## Lifetime under a fixed charge fluence: Poole–Frenkel and Schottky conduction

Let a dielectric fail when a fixed charge per area has passed through it. If the charge is carried by Poole–Frenkel conduction, the lifetime at constant temperature varies with the field as

$$
t_{BD}\propto \frac{1}{E}\exp\!\left[\frac{\phi-b\sqrt E}{k_BT}\right],\qquad b=\sqrt{\frac{q^3}{\pi\varepsilon}} .
$$

If it is carried by Schottky emission, the coefficient of $\sqrt E$ is $b/2$ and the factor $1/E$ is absent. Both laws are derived below, prefactors included.

### 1. Conventions and premises

The elementary charge is $q>0$, $E>0$ is the magnitude of the field, and $J>0$ is the magnitude of the current density. All energies are electron energies. The coordinate $x$ increases along the force $qE$ on an electron. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the one with which the dielectric screens an escaping electron, and it has the same value in both mechanisms.

**Stress and failure.** The field is uniform, and field, temperature and current are constant in time until failure. Failure occurs at the charge fluence $Q_F$, which depends on neither $E$ nor $T$. One mechanism carries the whole current.

**Poole–Frenkel conduction.**

- The dielectric contains $N_d$ donors per volume, neutral when filled and singly positive when empty, and $N_a<N_d$ acceptors per volume, all negatively charged. A filled donor holds one electron in either of two spin states.
- The donor level lies $\phi$ below the conduction-band edge at zero field. The field leaves its energy unchanged relative to the applied potential energy at the donor site.
- A trapped electron escapes thermally over the lowest pass of its potential energy, with an attempt frequency $\nu$ independent of the field. The capture coefficient $c$ is also independent of the field. The potentials of other charged centres along the escape path are omitted.
- The band is parabolic and isotropic with mass $m$ and is non-degenerately occupied. Free electrons drift with a mobility $\mu$ independent of $E$ and $T$, and their density is uniform.

**Schottky emission.**

- The cathode is a plane, ideally conducting metal. Its Fermi level lies $\phi_B$ below the band edge of the dielectric, before field and image force are included.
- Electrons pass classically over the barrier with unit transmission and Boltzmann occupation. Electrons crossing its top away from the metal are in equilibrium with the metal. The return current and the space charge are omitted.
- The band mass is again $m$.

### 2. From fluence to lifetime

The failure condition is

$$
\int_0^{t_{BD}}J\,dt=Q_F .
$$

Since $J$ is constant in time, the integral equals $Jt_{BD}$, and

$$
t_{BD}=\frac{Q_F}{J(E,T)} . \tag{1}
$$

The field dependence of the lifetime is therefore the reciprocal of that of the current. What remains is to find $J$ for each mechanism.

### 3. Lowering of a Coulomb barrier by a field

Both mechanisms involve an attractive energy $-A/r$ with $A>0$ and a constant force $F=qE$. Along the direction of the force the potential energy is

$$
U(r)=-\frac{A}{r}-Fr . \tag{2}
$$

Its derivative, $U'(r)=A/r^2-F$, vanishes at

$$
r_m=\sqrt{\frac{A}{F}} . \tag{3}
$$

The second derivative $U''(r)=-2A/r^3$ is negative, so this point is a maximum. The two terms of (2) are equal there, each being $-\sqrt{AF}$. The maximum thus lies below the field-free band edge $U=0$ by

$$
\Delta=2\sqrt{AF} . \tag{4}
$$

**Donor.** The electron leaves behind a fixed charge $+q$. Coulomb's law gives $A=q^2/(4\pi\varepsilon)$, and hence

$$
\Delta_{PF}=2\sqrt{\frac{q^2}{4\pi\varepsilon}\,qE}
=\sqrt{\frac{q^3E}{\pi\varepsilon}}=b\sqrt E . \tag{5}
$$

In three dimensions the potential energy is $-A/r-Fr\cos\theta$, where $\theta$ is the angle from the force. Every path from the donor to the region beyond $r_m$ crosses the sphere $r=r_m$. On this sphere

$$
-\frac{A}{r_m}-Fr_m\cos\theta\;\ge\;-2\sqrt{AF},
$$

with equality at $\theta=0$. No path has a maximum below $-2\sqrt{AF}$, and the straight path along the force reaches this value. Equation (5) therefore gives the lowest pass in three dimensions too.

**Metal surface.** An electron at distance $x$ from the metal is attracted by an image charge $+q$ at distance $x$ behind the surface. Their separation is $2x$, and the attractive force has magnitude

$$
\frac{q^2}{4\pi\varepsilon(2x)^2}=\frac{q^2}{16\pi\varepsilon x^2}.
$$

The image moves with the electron, so the energy follows from the work done by this force on the electron alone:

$$
U_{im}(x)=-\int_x^\infty\frac{q^2}{16\pi\varepsilon s^2}\,ds
=-\frac{q^2}{16\pi\varepsilon x}. \tag{6}
$$

Thus $A=q^2/(16\pi\varepsilon)$, one quarter of the donor value. Because $\Delta\propto\sqrt A$, the lowering is half as large:

$$
\Delta_S=2\sqrt{\frac{q^2}{16\pi\varepsilon}\,qE}
=\sqrt{\frac{q^3E}{4\pi\varepsilon}}=\frac b2\sqrt E . \tag{7}
$$

### 4. Poole–Frenkel current

**Ratio of emission to capture.** At zero field and in equilibrium with chemical potential $\zeta$, the free-electron density is

$$
n=N_c\,e^{(\zeta-E_c)/k_BT},\qquad
N_c=\frac{2}{h^3}\int e^{-p^2/2mk_BT}\,d^3p
=2\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}, \tag{8}
$$

where $E_c$ is the band edge. With the donor level at $E_c-\phi$ and two spin states for a filled donor, the ratio of filled to empty donors is

$$
\frac{N_d^0}{N_d^+}=2\,e^{(\zeta-E_c+\phi)/k_BT}.
$$

The chemical potential cancels from the combination

$$
\frac{nN_d^+}{N_d^0}=\frac{N_c}{2}\,e^{-\phi/k_BT}. \tag{9}
$$

The emission rate per filled donor at zero field is $\nu e^{-\phi/k_BT}$. Detailed balance requires $\nu e^{-\phi/k_BT}N_d^0=c\,nN_d^+$. Comparison with (9) gives

$$
\frac{\nu}{c}=\frac{N_c}{2}. \tag{10}
$$

**Balance under the field.** The field lowers the emission barrier from $\phi$ to $\phi-b\sqrt E$. By premise $\nu$ and $c$ keep their values, so the ratio of the emission rate to the capture coefficient becomes

$$
\kappa=\frac{N_c}{2}\exp\!\left[-\frac{\phi-b\sqrt E}{k_BT}\right]. \tag{11}
$$

Charge neutrality requires $N_d^+=N_a+n$. With $D=N_d-N_a$, the density of filled donors is $D-n$. In a uniform steady state the drift current has no divergence, so emission and capture balance locally:

$$
\kappa(D-n)=n(N_a+n). \tag{12}
$$

When $n$ is small compared with both $N_a$ and $D$, this reduces to

$$
n_1=\frac{\kappa D}{N_a}. \tag{13}
$$

The error of this step follows from (12). Solving (12) for $\kappa$ and inserting the result in (13) gives

$$
\frac{n_1}{n}=\frac{1+n/N_a}{1-n/D}>1 . \tag{14}
$$

Since $n<n_1$, replacing $n$ by $n_1$ on the right gives an upper bound whenever $n_1<D$:

$$
0<\frac{n_1}{n}-1<\delta,\qquad
\delta=\frac{n_1/N_a+n_1/D}{1-n_1/D}. \tag{15}
$$

**Drift.** The density is uniform, so there is no diffusion current, and $J=q\mu nE$. Using (11) and (13),

$$
J_{PF}=q\mu n_0E\exp\!\left[-\frac{\phi-b\sqrt E}{k_BT}\right],\qquad
n_0=\frac{N_c(N_d-N_a)}{2N_a}. \tag{16}
$$

The field enters twice. It sets the number of free electrons through the exponential, and it sets their drift velocity through the factor $E$.

### 5. Schottky current

Equation (7) places the top of the barrier at $W_S=\phi_B-(b/2)\sqrt E$ above the Fermi level of the metal. There, electrons moving away from the metal have the phase-space density $(2/h^3)\exp[-(W_S+p^2/2m)/k_BT]$. Their current density is

$$
J_S=\frac{2q}{h^3}e^{-W_S/k_BT}
\int_0^\infty\frac{p_x}{m}e^{-p_x^2/2mk_BT}dp_x
\left(\int_{-\infty}^{\infty}e^{-p_y^2/2mk_BT}dp_y\right)^2 .
$$

The first integral equals $k_BT$, and the squared Gaussian integral equals $2\pi mk_BT$. Therefore

$$
J_S=A_RT^2\exp\!\left[-\frac{\phi_B-\tfrac b2\sqrt E}{k_BT}\right],\qquad
A_R=\frac{4\pi qmk_B^2}{h^3}. \tag{17}
$$

The velocity in this flux is the thermal velocity at the barrier top. The field enters through the barrier height, and no factor $E$ multiplies the exponential.

### 6. The two lifetime laws

Inserting (16) and (17) in (1) gives

$$
t_{PF}=\frac{Q_F}{q\mu n_0}\,\frac1E\,
\exp\!\left[\frac{\phi-b\sqrt E}{k_BT}\right], \tag{18}
$$

$$
t_S=\frac{Q_F}{A_RT^2}\,
\exp\!\left[\frac{\phi_B-\tfrac b2\sqrt E}{k_BT}\right]. \tag{19}
$$

These are the stated results. Equation (18) rests additionally on the small-density step (13). Because $n<n_1$, that step makes the calculated lifetime too short by a factor between $1$ and $1+\delta$.

**Slopes.** At constant temperature, differentiation with respect to $\sqrt E$ gives

$$
\frac{d\ln t_{PF}}{d\sqrt E}=-\frac{b}{k_BT}-\frac{2}{\sqrt E},\qquad
\frac{d\ln t_S}{d\sqrt E}=-\frac{b}{2k_BT}. \tag{20}
$$

A plot of $\ln t_S$ against $\sqrt E$ is therefore straight. For Poole–Frenkel conduction the straight plot is that of $\ln(Et_{PF})$, with slope $-b/k_BT$. If $\ln t_{PF}$ is plotted instead, the factor $1/E$ increases the magnitude of the local slope by the fraction $2k_BT/(b\sqrt E)$.

**Projection in field.** Let $E_s$ be a stress field and $E_u<E_s$ a use field at the same temperature. The lifetime ratios $R=t(E_u)/t(E_s)$ are

$$
R_S=\exp\!\left[\frac{b(\sqrt{E_s}-\sqrt{E_u})}{2k_BT}\right],\qquad
R_{PF}=\frac{E_s}{E_u}\,R_S^2 . \tag{21}
$$

The fluence, the barrier heights and the prefactors have cancelled. Since $R_S>1$ and $E_s/E_u>1$, the Poole–Frenkel law projects the longer lifetime from the same stress result.

**Temperature.** Define the apparent activation energy at fixed field as $\mathcal E=d\ln t/d(1/k_BT)$. Let $\phi$, $\phi_B$, $\varepsilon$, $m$, $N_d$ and $N_a$ be independent of temperature. In (18), $n_0\propto T^{3/2}$ by (8), while (19) contains $T^{-2}$. Hence

$$
\mathcal E_{PF}=\phi-b\sqrt E+\tfrac32k_BT,\qquad
\mathcal E_S=\phi_B-\tfrac b2\sqrt E+2k_BT . \tag{22}
$$

Apart from the thermal terms, the activation energy falls linearly with $\sqrt E$, with the same coefficients $b$ and $b/2$ that govern the field dependence.

### 7. Numerical illustration: a model capacitor for the Ta$_2$O$_5$ setting

The capacitor operates at $E_u=$ 1 MV/cm and 125 °C, or 398.15 K. Its material parameters are assumed and define a model oxide, so the results are those of the model and not measured properties of Ta$_2$O$_5$.

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon_r$ | 5 |
| Donor depth $\phi$ | 1.2 eV |
| Band mass $m$ | 0.5 electron masses |
| Mobility $\mu$ | 0.1 cm²/(V s) |
| Donor density $N_d$ | 2 × 10¹⁸ cm⁻³ |
| Acceptor density $N_a$ | 10¹⁸ cm⁻³ |
| Fluence to failure $Q_F$ | 10 C/cm² |

**Barrier.** Equation (5) gives a lowering $b\sqrt{E_u}=$ 0.339 eV, which leaves an emission barrier of 0.861 eV. The thermal energy is $k_BT=$ 34.3 meV. By (3), the pass lies 1.70 nm from the donor, closer than the length $N_d^{-1/3}=$ 7.94 nm.

**Current.** Equation (8) gives $N_c=$ 1.36 × 10¹⁹ cm⁻³. The free-electron density from (13) is 8.67 × 10⁷ cm⁻³, and (16) gives a current density of 1.39 × 10⁻⁶ A/cm².

**Lifetime.** Dividing the fluence by this current density gives

$$
t_{PF}(E_u)=\frac{Q_F}{J_{PF}}=\text{7.20 × 10⁶ s},
$$

or 83.3 days.

**Projection from a stress test.** Take a stress field $E_s=$ 2 MV/cm at the same temperature. Equation (18) gives a lifetime of 5.98 × 10⁴ s there. The bound (15) is $\delta=$ 1.0 × 10⁻⁸ at $E_s$; it is smaller at $E_u$, because $n_1$ increases with field. From $E_s$ to $E_u$ the lifetime grows by the factor $R_{PF}=$ 120. Schottky emission with the same permittivity would give $R_S=$ 7.76. Starting from the same stress lifetime, the two laws therefore project use lifetimes that differ by a factor of 15.5.

Poole–Frenkel conduction projects a longer lifetime than Schottky emission at every use field below the stress field, as the plot of the ratios $R_{PF}$ and $R_S$ against $E_u$ shows. The stress field is held at $E_s=$ 2 MV/cm, the temperature at 125 °C and the relative permittivity at 5. Both ratios equal 1 at $E_s$, and the gap between them widens as the use field is lowered.

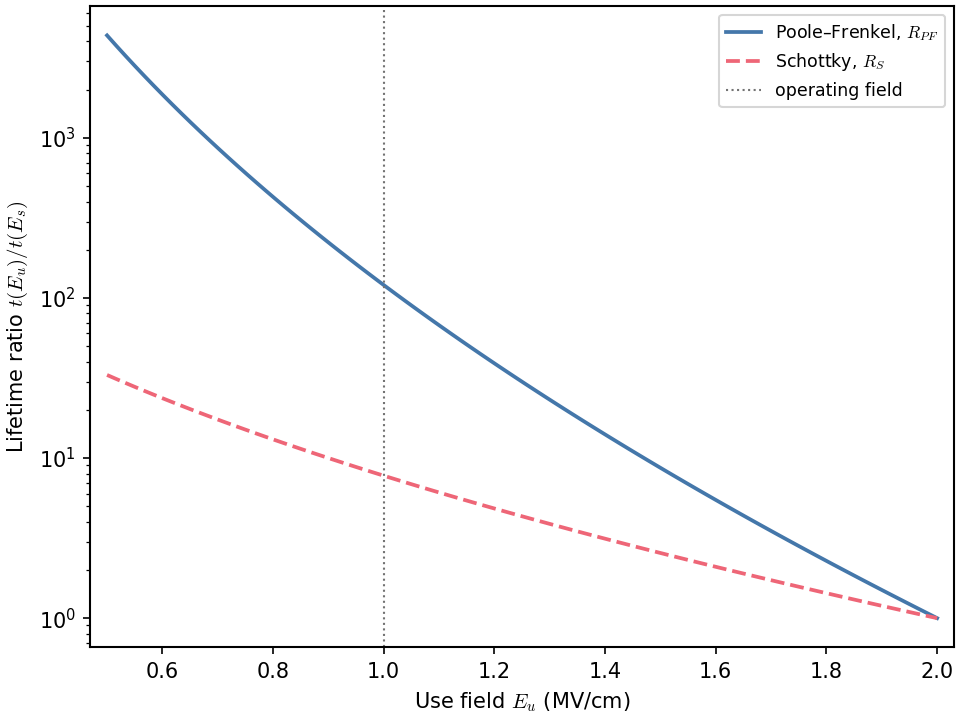

